# How do spin correlations narrow the lower Hubbard band at infinite U?

## Question

I am working with the Hubbard model at $U=\infty$, with hopping $t$ and $n$ electrons per site. If I write the equation of motion of the projected operator $X_i^{0\sigma}$ in a state without net magnetisation and replace the operators on site $i$ by their averages, I get a band with hopping $t(1-n/2)$. At half filling this is $t/2$, however the neighbouring spins are correlated. Yet a hole among parallel spins should hop with the full $t$, whichever way their common axis points.

How does Roth's projection repair this? Where does $\langle\mathbf S_i\cdot\mathbf S_j\rangle$ enter, what happens to the on-site terms, and in what sense can the hopping vanish in a Néel state? How large is the effect in a one-band model of La$_{2-x}$Sr$_x$CuO$_4$ at $x$ = 0.05 and $x$ = 0.2?

## Answer

Your replacement averages over site $i$ before looking at the site to which the electron moves. The projection takes an anticommutator first and averages afterwards, so operators on both ends of a bond stand inside one expectation value. For nearest neighbours $i,j$ this gives

$$t_{\rm eff}=t\,\frac{\langle(1-n_i/2)(1-n_j/2)\rangle+\langle\mathbf S_i\cdot\mathbf S_j\rangle}{1-n/2},$$

together with a shift of the band that does not depend on momentum. The derivation below also shows that this band is the centre of gravity of the spectral function at each momentum.

### 1. Premises and operator algebra

Take a periodic square lattice of $N$ sites with lattice constant 1, and set $\hbar=1$. I keep the coordination number as $z$ (here $z=4$), so that the formulas can be checked on two sites with $z=1$.

**States.** At $U=\infty$ double occupancy is excluded, and a site is in one of the states $|0\rangle$, $|{\uparrow}\rangle$, $|{\downarrow}\rangle$. The Hubbard operators $X_i^{ab}=|a\rangle_i\langle b|$ obey

$$X_i^{ab}X_i^{cd}=\delta_{bc}X_i^{ad},\qquad X_i^{00}+X_i^{\uparrow\uparrow}+X_i^{\downarrow\downarrow}=1.\tag{1}$$

In terms of electrons, $X_i^{0\sigma}=c_{i\sigma}(1-n_{i\bar\sigma})$, where $\bar\sigma$ is the spin opposite to $\sigma$, and $X_i^{\sigma0}$ is its adjoint. These operators change the electron number by one and anticommute with one another on different sites. The operators $X_i^{00}$ and $X_i^{\sigma\sigma'}$ conserve the number and commute with every operator on another site. The charge and spin operators are

$$n_{i\sigma}=X_i^{\sigma\sigma},\quad n_i=n_{i\uparrow}+n_{i\downarrow},\quad S_i^z=\tfrac12(n_{i\uparrow}-n_{i\downarrow}),\quad S_i^+=X_i^{\uparrow\downarrow},\quad S_i^-=X_i^{\downarrow\uparrow}.$$

**Hamiltonian.** With nearest-neighbour hopping $t>0$,

$$H=-t\sum_{l}\sum_{m\in{\rm nn}(l)}\sum_{\sigma}X_l^{\sigma0}X_m^{0\sigma},\tag{2}$$

where ${\rm nn}(l)$ is the set of the $z$ neighbours of $l$. Each bond appears in both directions, so $H$ is Hermitian. The chemical potential $\mu$ is not included in $H$, and all energies are measured from the bare site energy.

**Averages.** Brackets denote averages with a density matrix $\rho$ that commutes with $H$ and with the electron number. It is taken to be invariant under lattice translations, the point group and global spin rotations. A stationary ferromagnetic or Néel state is admitted after averaging over the direction of its axis. I write $n=\langle n_i\rangle$, and $p=1-n$ for the density of holes.

From (1) and the rules for different sites,

$$\{X_i^{0\sigma},X_j^{\sigma'0}\}=\delta_{ij}\left(\delta_{\sigma\sigma'}X_i^{00}+X_i^{\sigma'\sigma}\right),\qquad\{X_i^{0\sigma},X_j^{0\sigma'}\}=0.\tag{3}$$

Spin-rotation invariance makes the two spin directions equivalent, so it suffices to follow an up electron. The on-site cases of (3) that will be needed are

$$\{X_i^{0\uparrow},X_i^{\uparrow0}\}=1-n_{i\downarrow},\qquad\{X_i^{0\uparrow},X_i^{\downarrow0}\}=S_i^-,\qquad\{X_i^{0\downarrow},X_i^{\uparrow0}\}=S_i^+.\tag{4}$$

### 2. The equation of motion

Apply the identity $[A,BC]=\{A,B\}C-B\{A,C\}$ to each term of (2), with $A=X_i^{0\uparrow}$. The second anticommutator vanishes by (3). The first requires $l=i$, and its values for the two spins are given in (4). Hence

$$[X_i^{0\uparrow},H]=-t\sum_{m\in{\rm nn}(i)}\left[(1-n_{i\downarrow})\,X_m^{0\uparrow}+S_i^-\,X_m^{0\downarrow}\right].\tag{5}$$

The first term is ordinary hopping, blocked when site $i$ holds a down electron. In the second, a down electron is removed from the neighbour while the spin on site $i$ is lowered. Both terms remove one unit of charge and lower the total $S^z$ by $1/2$.

Your decoupling is the replacement $1-n_{i\downarrow}\to1-n/2$ and $S_i^-\to0$ in (5). It discards the spin-flip term altogether and yields $t(1-n/2)$.

### 3. The projection and its meaning

Define the Bloch operator and the lattice factor

$$X_{\mathbf k}=\frac1{\sqrt N}\sum_i e^{-i\mathbf k\cdot\mathbf r_i}X_i^{0\uparrow},\qquad\gamma_{\mathbf k}=\frac1z\sum_{j\in{\rm nn}(i)}e^{-i\mathbf k\cdot(\mathbf r_i-\mathbf r_j)}.$$

On the square lattice $\gamma_{\mathbf k}=(\cos k_x+\cos k_y)/2$. For operators that remove one electron, $\langle\{A,B^\dagger\}\rangle$ is a positive semidefinite scalar product. By (3), (4) and $\langle n_{i\downarrow}\rangle=n/2$, the squared norm of $X_{\mathbf k}$ is

$$w=\langle\{X_{\mathbf k},X_{\mathbf k}^\dagger\}\rangle=1-\frac n2=\frac{1+p}2.\tag{6}$$

Roth's projection splits the commutator into a part along $X_{\mathbf k}$ and a remainder orthogonal to it:

$$[X_{\mathbf k},H]=E_{\mathbf k}X_{\mathbf k}+R_{\mathbf k},\qquad\langle\{R_{\mathbf k},X_{\mathbf k}^\dagger\}\rangle=0.\tag{7}$$

Taking the anticommutator with $X_{\mathbf k}^\dagger$ and averaging fixes the coefficient:

$$E_{\mathbf k}=\frac1w\sum_jM_{ij}\,e^{-i\mathbf k\cdot(\mathbf r_i-\mathbf r_j)},\qquad M_{ij}=\left\langle\left\{[X_i^{0\uparrow},H],X_j^{\uparrow0}\right\}\right\rangle.\tag{8}$$

Translation invariance has removed one of the two site sums.

To interpret $E_{\mathbf k}$, choose common eigenstates $|a\rangle$ of $H$, $\rho$ and the electron number, with energies $\mathcal E_a$ and probabilities $\rho_a$. The spectral function, which contains both electron removal and electron addition, is

$$A_{\mathbf k}(\omega)=\sum_{a,b}(\rho_a+\rho_b)\,|\langle a|X_{\mathbf k}|b\rangle|^2\,\delta(\omega-\mathcal E_b+\mathcal E_a).\tag{9}$$

Since $\langle a|[X_{\mathbf k},H]|b\rangle=(\mathcal E_b-\mathcal E_a)\langle a|X_{\mathbf k}|b\rangle$, each commutator with $H$ supplies one factor of $\omega$ under the integral. Likewise the matrix element of $R_{\mathbf k}$ carries the factor $\omega-E_{\mathbf k}$. Therefore

$$\int A_{\mathbf k}\,d\omega=w,\qquad\frac1w\int\omega A_{\mathbf k}\,d\omega=E_{\mathbf k},\tag{10}$$

$$\Gamma_{\mathbf k}^2\equiv\frac1w\int(\omega-E_{\mathbf k})^2A_{\mathbf k}\,d\omega=\frac{\langle\{R_{\mathbf k},R_{\mathbf k}^\dagger\}\rangle}w.\tag{11}$$

So $w$ is the weight of the lower Hubbard band per spin, $E_{\mathbf k}$ is its centroid at momentum $\mathbf k$, and the norm of the remainder measures the spread about that centroid.

Let $\langle\langle A;B\rangle\rangle$ be the Fourier transform in the time $\tau$ of the retarded function $-i\theta(\tau)\langle\{A(\tau),B\}\rangle$. With (7), the equation of motion of $G_{\mathbf k}=\langle\langle X_{\mathbf k};X_{\mathbf k}^\dagger\rangle\rangle$ reads

$$(\omega-E_{\mathbf k})\,G_{\mathbf k}=w+\langle\langle R_{\mathbf k};X_{\mathbf k}^\dagger\rangle\rangle.$$

The **one-pole approximation** consists of dropping the last term:

$$G_{\mathbf k}(\omega)\approx\frac w{\omega-E_{\mathbf k}+i0},\qquad A_{\mathbf k}(\omega)\approx w\,\delta(\omega-E_{\mathbf k}).\tag{12}$$

It preserves both moments in (10) and sets $\Gamma_{\mathbf k}$ to zero. Sections 4 to 7 concern the moments and do not use (12); it enters in section 8.

### 4. Evaluating the anticommutators

Each term of (5) has the form $B_iX_m^{0\sigma}$, where $B_i$ is a number-conserving operator on site $i$ and $m\ne i$. Adding and subtracting $B_iX_j^{\uparrow0}X_m^{0\sigma}$ gives

$$\{B_iX_m^{0\sigma},X_j^{\uparrow0}\}=B_i\,\{X_m^{0\sigma},X_j^{\uparrow0}\}+[X_j^{\uparrow0},B_i]\,X_m^{0\sigma}.\tag{13}$$

The first term vanishes unless $j=m$, and the second vanishes unless $j=i$. Thus $M_{ij}$ has a nearest-neighbour part and an on-site part, and is zero at larger distances.

**Nearest-neighbour part.** For $j=m$, insert (4) into the first term of (13):

$$M_{ij}=-t\left\langle(1-n_{i\downarrow})(1-n_{j\downarrow})+S_i^-S_j^+\right\rangle.\tag{14}$$

To separate charge from spin, use

$$1-n_{i\downarrow}=1-\frac{n_i}2+S_i^z,\qquad S_i^-S_j^+=S_i^xS_j^x+S_i^yS_j^y+i(\mathbf S_i\times\mathbf S_j)^z.$$

The operator in (14) then becomes

$$\left(1-\frac{n_i}2\right)\left(1-\frac{n_j}2\right)+\mathbf S_i\cdot\mathbf S_j+V^z,$$

$$\mathbf V=\left(1-\frac{n_i}2\right)\mathbf S_j+\left(1-\frac{n_j}2\right)\mathbf S_i+i\,\mathbf S_i\times\mathbf S_j.$$

The longitudinal part of $\mathbf S_i\cdot\mathbf S_j$ comes from the blocking factor in (5), and the transverse part from the spin-flip term. The operator $\mathbf V$ is a vector under spin rotations. A rotation by $\pi$ about the $x$ axis reverses $V^z$ and leaves $\rho$ unchanged, so $\langle V^z\rangle=0$. What remains is

$$M_{ij}=-t\left[\left\langle\left(1-\frac{n_i}2\right)\left(1-\frac{n_j}2\right)\right\rangle+\langle\mathbf S_i\cdot\mathbf S_j\rangle\right],\tag{15}$$

which has the same value on every bond by lattice symmetry.

**On-site part.** For $j=i$, the product rule (1) gives the two commutators

$$[X_i^{\uparrow0},1-n_{i\downarrow}]=0,\qquad[X_i^{\uparrow0},S_i^-]=-X_i^{\downarrow\uparrow}X_i^{\uparrow0}=-X_i^{\downarrow0}.$$

The minus sign cancels that of the hopping in (5), leaving

$$M_{ii}=t\sum_{m\in{\rm nn}(i)}\langle X_i^{\downarrow0}X_m^{0\downarrow}\rangle=zt\chi,\qquad\chi=\langle X_i^{\sigma0}X_m^{0\sigma}\rangle.\tag{16}$$

Here $\chi$ is the bond amplitude for one spin direction, with no sum over $\sigma$. It is real, because complex conjugation interchanges $i$ and $m$, and so does a symmetry of the lattice. Averaging (2) relates it to the energy per site: $\langle H\rangle/N=-2zt\chi$.

### 5. The result

Inserting (15) and (16) into (8) gives

$$\boxed{E_{\mathbf k}=\Delta-z\,t_{\rm eff}\,\gamma_{\mathbf k},\qquad t_{\rm eff}=t\,\frac{\langle(1-n_i/2)(1-n_j/2)\rangle+\langle\mathbf S_i\cdot\mathbf S_j\rangle}{1-n/2}}\tag{17}$$

with the momentum-independent shift

$$\Delta=\frac{zt\chi}{1-n/2}=-\frac{\langle H\rangle/N}{2-n}.\tag{18}$$

The band keeps the shape of the bare band $-zt\gamma_{\mathbf k}$, and its centroids span an interval of width $2z|t_{\rm eff}|$. A negative kinetic energy pushes the whole band upwards. Equations (17) and (18) hold for any filling $0\le n\le1$ under the premises of section 1: no double occupancy, nearest-neighbour hopping, and a stationary state with lattice and spin-rotation symmetry.

The numerator can be expressed through the operator

$$\Pi_{ij}=\sum_{\sigma,\sigma'}X_i^{\sigma\sigma'}X_j^{\sigma'\sigma}=2\,\mathbf S_i\cdot\mathbf S_j+\tfrac12n_in_j.$$

It interchanges the two spins if both sites are occupied and gives zero otherwise. Its eigenvalues are $+1$ on a triplet, $-1$ on a singlet and $0$ on a bond with a hole. Expanding the charge factor as $1-n+\langle n_in_j\rangle/4$ turns (17) into

$$\frac{t_{\rm eff}}t=\frac{2p+\langle\Pi_{ij}\rangle}{1+p}.\tag{19}$$

The eigenvalues imply $|\langle\Pi_{ij}\rangle|\le\langle n_in_j\rangle\le1-p$, and therefore

$$-1\le\frac{3p-1}{1+p}\le\frac{t_{\rm eff}}t\le1.$$

The projected band is thus no wider than the bare one. In the empty lattice, $p=1$, the last two bounds meet and $t_{\rm eff}=t$.

### 6. Near half filling

Write $n_i=1-h_i$ with $h_i=X_i^{00}$, so that $\langle n_in_j\rangle=1-2p+\langle h_ih_j\rangle$. Equation (19) becomes

$$\frac{t_{\rm eff}}t=\frac12+2\langle\mathbf S_i\cdot\mathbf S_j\rangle+r,\qquad r=\frac{p\left(\frac12-2\langle\mathbf S_i\cdot\mathbf S_j\rangle\right)+\frac12\langle h_ih_j\rangle}{1+p}.$$

Because $-3/4\le\langle\mathbf S_i\cdot\mathbf S_j\rangle\le1/4$ and $0\le\langle h_ih_j\rangle\le p$, the remainder satisfies $0\le r\le5p/2$. As $n\to1$, therefore,

$$t_{\rm eff}=t\left(\tfrac12+2\langle\mathbf S_i\cdot\mathbf S_j\rangle\right)=t\,\langle\Pi_{ij}\rangle.\tag{20}$$

At $n=1$ every hop is blocked and $H$ annihilates every state. Hence $\chi=\Delta=0$, and any spin state is stationary. Three backgrounds can then be compared.

| Spin background | $\langle\mathbf S_i\cdot\mathbf S_j\rangle$ | $t_{\rm eff}$ |
|---|---|---|
| Saturated ferromagnet | $1/4$ | $t$ |
| Paramagnet with uncorrelated neighbours | $0$ | $t/2$ |
| Néel product state | $-1/4$ | $0$ |

The first and last rows are product states of parallel and antiparallel spins, for which $\langle\mathbf S_i\cdot\mathbf S_j\rangle=\langle\mathbf S_i\rangle\cdot\langle\mathbf S_j\rangle=\pm1/4$. Averaging over the axis leaves this scalar unchanged and restores the required symmetries, including translation for the Néel state. A paramagnet with antiferromagnetic correlations between neighbours has $t_{\rm eff}<t/2$, and for a correlation below $-1/4$ the sign of $t_{\rm eff}$ is reversed.

**Why the exchange operator appears.** Remove an electron from site $i$ of a half-filled state, then let the electron on $j$ hop into the hole. The hole is now on $j$, and site $i$ carries the spin that was on $j$. Had the electron been removed from $j$ directly, site $i$ would have kept its own spin. The overlap of the two outcomes, summed over the spin removed, is

$$\sum_\sigma\langle X_j^{\sigma0}\,H\,X_i^{0\sigma}\rangle=t\,\langle\Pi_{ij}\rangle.$$

This is $t$ times the overlap of the background with a copy of itself in which the two spins have been interchanged. The interchange leaves a ferromagnet as it was and turns a Néel state into an orthogonal state. Uncorrelated spins are equal with probability $1/2$.

**What a vanishing hopping means.** The spread (11) can be evaluated at $n=1$ after averaging over $\mathbf k$. No electron can be added and the initial energy is zero, so (9) gives

$$\frac1N\sum_{\mathbf k}\int\omega^2A_{\mathbf k}\,d\omega=\langle X_i^{\uparrow0}H^2X_i^{0\uparrow}\rangle.$$

The right side is the mean squared norm of the state obtained by making a hole on $i$ and applying $H$ once. That state is a sum of $z$ terms, mutually orthogonal because the hole sits on different sites. Each has mean squared norm $t^2\langle n_{i\uparrow}\rangle=t^2w$, so the total is $zt^2w$.

On the other hand, $N^{-1}\sum_{\mathbf k}\gamma_{\mathbf k}^2=1/z$, so the average of $E_{\mathbf k}^2$ is $zt_{\rm eff}^2$. Subtracting,

$$\frac1N\sum_{\mathbf k}\Gamma_{\mathbf k}^2=z\left(t^2-t_{\rm eff}^2\right)\qquad(n=1).\tag{21}$$

For the ferromagnet the right side vanishes. Every $\Gamma_{\mathbf k}$ is then zero, and the spectrum is a single line with the full hopping $t$, as you expected. On the square lattice the root-mean-square spread is $\sqrt3\,t$ for uncorrelated spins and $2t$ for the Néel state.

The part of the second moment lost from the dispersion thus reappears as spread at fixed momentum. In the Néel state $t_{\rm eff}=0$ means that the centroid is independent of $\mathbf k$. The hole still hops, and the states it reaches belong to the remainder $R_{\mathbf k}$.

### 7. A check on two sites

For two sites, $z=1$ and $\gamma=\pm1$, with operators $X_\pm=(X_1^{0\uparrow}\pm X_2^{0\uparrow})/\sqrt2$. Equation (17) predicts $E_\pm=\Delta\mp t_{\rm eff}$. The empty state and all two-electron states have energy zero. One electron has energy $-t$ in the bonding orbital and $+t$ in the antibonding orbital.

**Two electrons.** Take the singlet and the triplet component with $S^z=0$,

$$|S\rangle,\ |T\rangle=\frac1{\sqrt2}\left(c_{1\uparrow}^\dagger c_{2\downarrow}^\dagger\mp c_{1\downarrow}^\dagger c_{2\uparrow}^\dagger\right)|0\rangle.$$

Removing an electron gives

$$X_+|S\rangle=\tfrac12\left(c_{2\downarrow}^\dagger+c_{1\downarrow}^\dagger\right)|0\rangle,\qquad X_+|T\rangle=\tfrac12\left(c_{2\downarrow}^\dagger-c_{1\downarrow}^\dagger\right)|0\rangle.$$

The singlet leaves a bonding electron, so its line lies at $\omega=0-(-t)=+t$ and $t_{\rm eff}=-t$. The triplet leaves an antibonding electron, so its line lies at $-t$ and $t_{\rm eff}=+t$. Of the other two triplet components, the one with both spins up also leaves an antibonding electron, and the one with both spins down is annihilated. These results agree with (20) for $\langle\mathbf S_1\cdot\mathbf S_2\rangle=-3/4$ and $1/4$.

**One electron.** Put it in the bonding orbital with either spin equally likely. Then $p=1/2$, $w=3/4$, $\langle\Pi_{12}\rangle=0$ and $\chi=1/4$. Equations (18) and (19) give $\Delta=t/3$ and $t_{\rm eff}=2t/3$, so $E_+=-t/3$ and $E_-=t$.

Now compute the spectrum directly. In the $+$ channel, removal is possible when the electron has spin up, which gives weight $1/2$ at $\omega=-t$. Addition is possible when it has spin down, and the exclusion of double occupancy halves the squared norm, which gives weight $1/4$ at $\omega=+t$. The centroid is

$$\frac{-t/2+t/4}{3/4}=-\frac t3.$$

In the $-$ channel nothing can be removed, and all the weight lies at $\omega=+t$. Both centroids match the prediction, which confirms the sign and size of the shift.

### 8. Fixing the shift and the chemical potential

Now adopt the one-pole approximation (12) and a grand-canonical state at temperature $T$. In (9) the state $b$ has one more electron than $a$, so $\rho_b=(\rho_a+\rho_b)f(\omega-\mu)$, where $f(\epsilon)=1/(e^{\epsilon/k_BT}+1)$ is the Fermi function. It follows that

$$\langle X_{\mathbf k}^\dagger X_{\mathbf k}\rangle=\int f(\omega-\mu)A_{\mathbf k}(\omega)\,d\omega\approx w\,f(E_{\mathbf k}-\mu).$$

The average of the left side over $\mathbf k$ is $n/2$, and its average weighted with $\gamma_{\mathbf k}$ is $\chi$. Using (6) and (18),

$$\frac1N\sum_{\mathbf k}f(E_{\mathbf k}-\mu)=\frac{1-p}{1+p},\qquad\Delta=\frac{zt}N\sum_{\mathbf k}\gamma_{\mathbf k}\,f(E_{\mathbf k}-\mu).\tag{22}$$

The empty fraction of the Brillouin zone is therefore $2p/(1+p)$.

Take the square lattice at $T=0$, with $t_{\rm eff}>0$ and $0<p<1/3$, so that less than half of the zone is empty. The empty states form a pocket around the band maximum at $(\pi,\pi)$. With $\mathbf k=(\pi,\pi)+\mathbf q$, the pocket is the region $\cos q_x+\cos q_y>2g$ for some $0<g<1$.

In the quadrant $q_x,q_y>0$, whose area is $\pi^2$, its boundary is $q_y=\arccos(2g-\cos q_x)$, and $q_x$ runs up to $q_0=\arccos(2g-1)$. The first equation of (22) becomes a condition on $g$:

$$\frac1{\pi^2}\int_0^{q_0}\arccos(2g-\cos q)\,dq=\frac{2p}{1+p}.\tag{23}$$

Since $\gamma_{\mathbf k}$ sums to zero over the zone, its sum over the filled states equals the sum of $(\cos q_x+\cos q_y)/2$ over the pocket. The two cosines contribute equally by symmetry, so

$$\Delta=\frac{4t}{\pi^2}\int_0^{q_0}\cos q\,\arccos(2g-\cos q)\,dq,\qquad\mu=\Delta+4t_{\rm eff}\,g.\tag{24}$$

The second relation is (17) evaluated on the boundary of the pocket, where $\gamma_{\mathbf k}=-g$. Within this approximation, and as long as $t_{\rm eff}>0$, the ratio $\Delta/t$ is fixed by the doping and does not depend on the spin correlation.

### 9. Numbers for a model of La$_{2-x}$Sr$_x$CuO$_4$

Represent one copper–oxygen plane by the Hamiltonian (2) on a square lattice at $T=0$, and assume one hole per Sr atom, so that $p=x$. Take an assumed hopping $t$ = 0.4 eV, for which the bare band width is $8t$ = 3.20 eV.

Equation (17) needs two bond correlations as input, and I assign them as parameters of the model. The charges are assumed uncorrelated, $\langle n_in_j\rangle=n^2$. The spin correlation is written $\langle\mathbf S_i\cdot\mathbf S_j\rangle=n^2s$, where $s$ is its mean value on a bond with both ends occupied. I take an assumed antiferromagnetic value $s$ = −0.2 at both dopings. The numbers below follow from these assigned correlations, and $g$, $\Delta$ and $\mu$ rest on the one-pole approximation (12); they are neither exact results for (2) nor properties of the compound.

With uncorrelated charges the first average in (17) equals $w^2$, and

$$\frac{t_{\rm eff}}t=w\left[1+s\left(\frac nw\right)^2\right].\tag{25}$$

For $s=0$ this is your $1-n/2$. For the Néel value $s=-1/4$ it is $2p/(1+p)$, and it vanishes at $s_0=-(w/n)^2$. The assumed $s$ lies above $s_0$ at both dopings, and both have $p<1/3$, so (23) and (24) apply.

At which dopings does the spin correlation matter most? The figure shows $t_{\rm eff}/t$ from (25) against the hole density $p$, with uncorrelated charges and $s$ held at $1/4$, $0$, the assumed −0.2 and $-1/4$; the vertical lines mark $x$ = 0.05 and $x$ = 0.2. The curves are farthest apart at half filling, where parallel, uncorrelated and Néel spins give $t$, $t/2$ and $0$, and they draw together as holes dilute the spins, meeting at the bare hopping in the empty lattice.

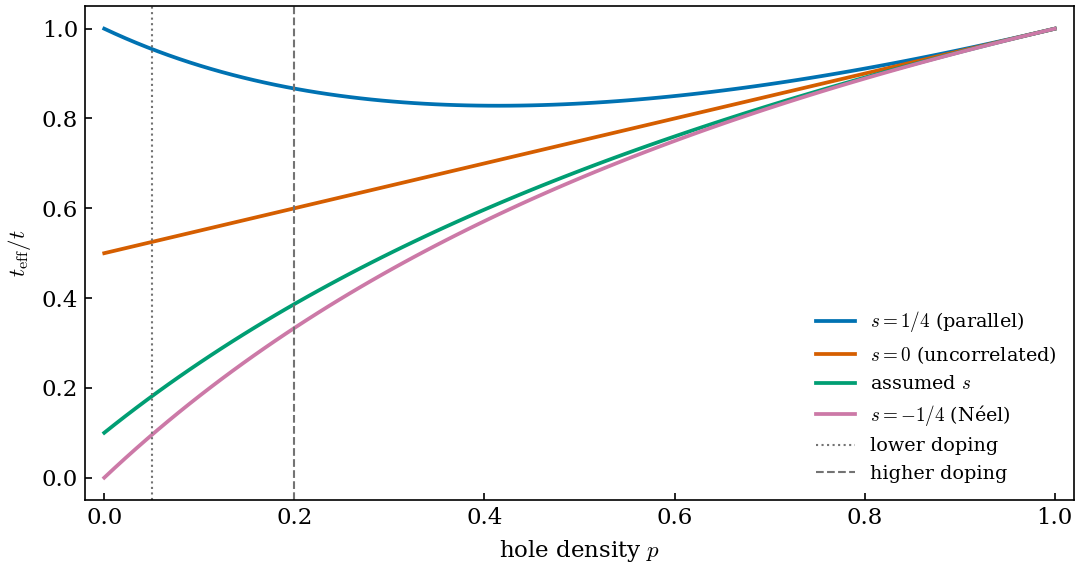

| Quantity | $x$ = 0.05 | $x$ = 0.2 |
|---|---|---|
| Band weight $w$ | 0.525 | 0.600 |
| $\langle\mathbf S_i\cdot\mathbf S_j\rangle=n^2s$ | −0.180 | −0.128 |
| $s_0$ | −0.305 | −0.562 |
| $t_{\rm eff}/t$ for $s=0$ | 0.525 | 0.600 |
| $t_{\rm eff}/t$ for the assumed $s$ | 0.181 | 0.387 |
| $t_{\rm eff}/t$ for $s=-1/4$ | 0.0952 | 0.333 |
| $t_{\rm eff}$ for the assumed $s$ (meV) | 72.5 | 155 |
| Width $8t_{\rm eff}$ for the assumed $s$ (eV) | 0.580 | 1.24 |
| Width for $s=0$ (eV) | 1.68 | 1.92 |
| Pocket parameter $g$ | 0.723 | 0.207 |
| Shift $\Delta$ (eV) | 0.131 | 0.300 |
| $\mu$ for the assumed $s$ (eV) | 0.340 | 0.428 |

The one-pole approximation overestimates $\Delta$ at both dopings. In the basis of site configurations, a row of $H$ has at most $z$ nonzero entries per hole, each of modulus $t$. Hence $-\langle H\rangle/N\le ztp$, and (18) gives $\Delta\le ztp/(1+p)$. This bound is 0.0762 eV at $x$ = 0.05 and 0.267 eV at $x$ = 0.2, below the one-pole values in the table. The widths follow from (25) and do not involve $\Delta$.

Relative to uncorrelated spins, the assumed correlation multiplies the width by 0.345 at $x$ = 0.05 and by 0.644 at $x$ = 0.2. The same $s$ narrows the band more at the lower doping, because its coefficient $(n/w)^2$ in (25) is 3.27 there, against 1.78 at the higher doping. Between the two dopings the width of the model's band grows by a factor of 2.13, compared with 1.14 for uncorrelated spins.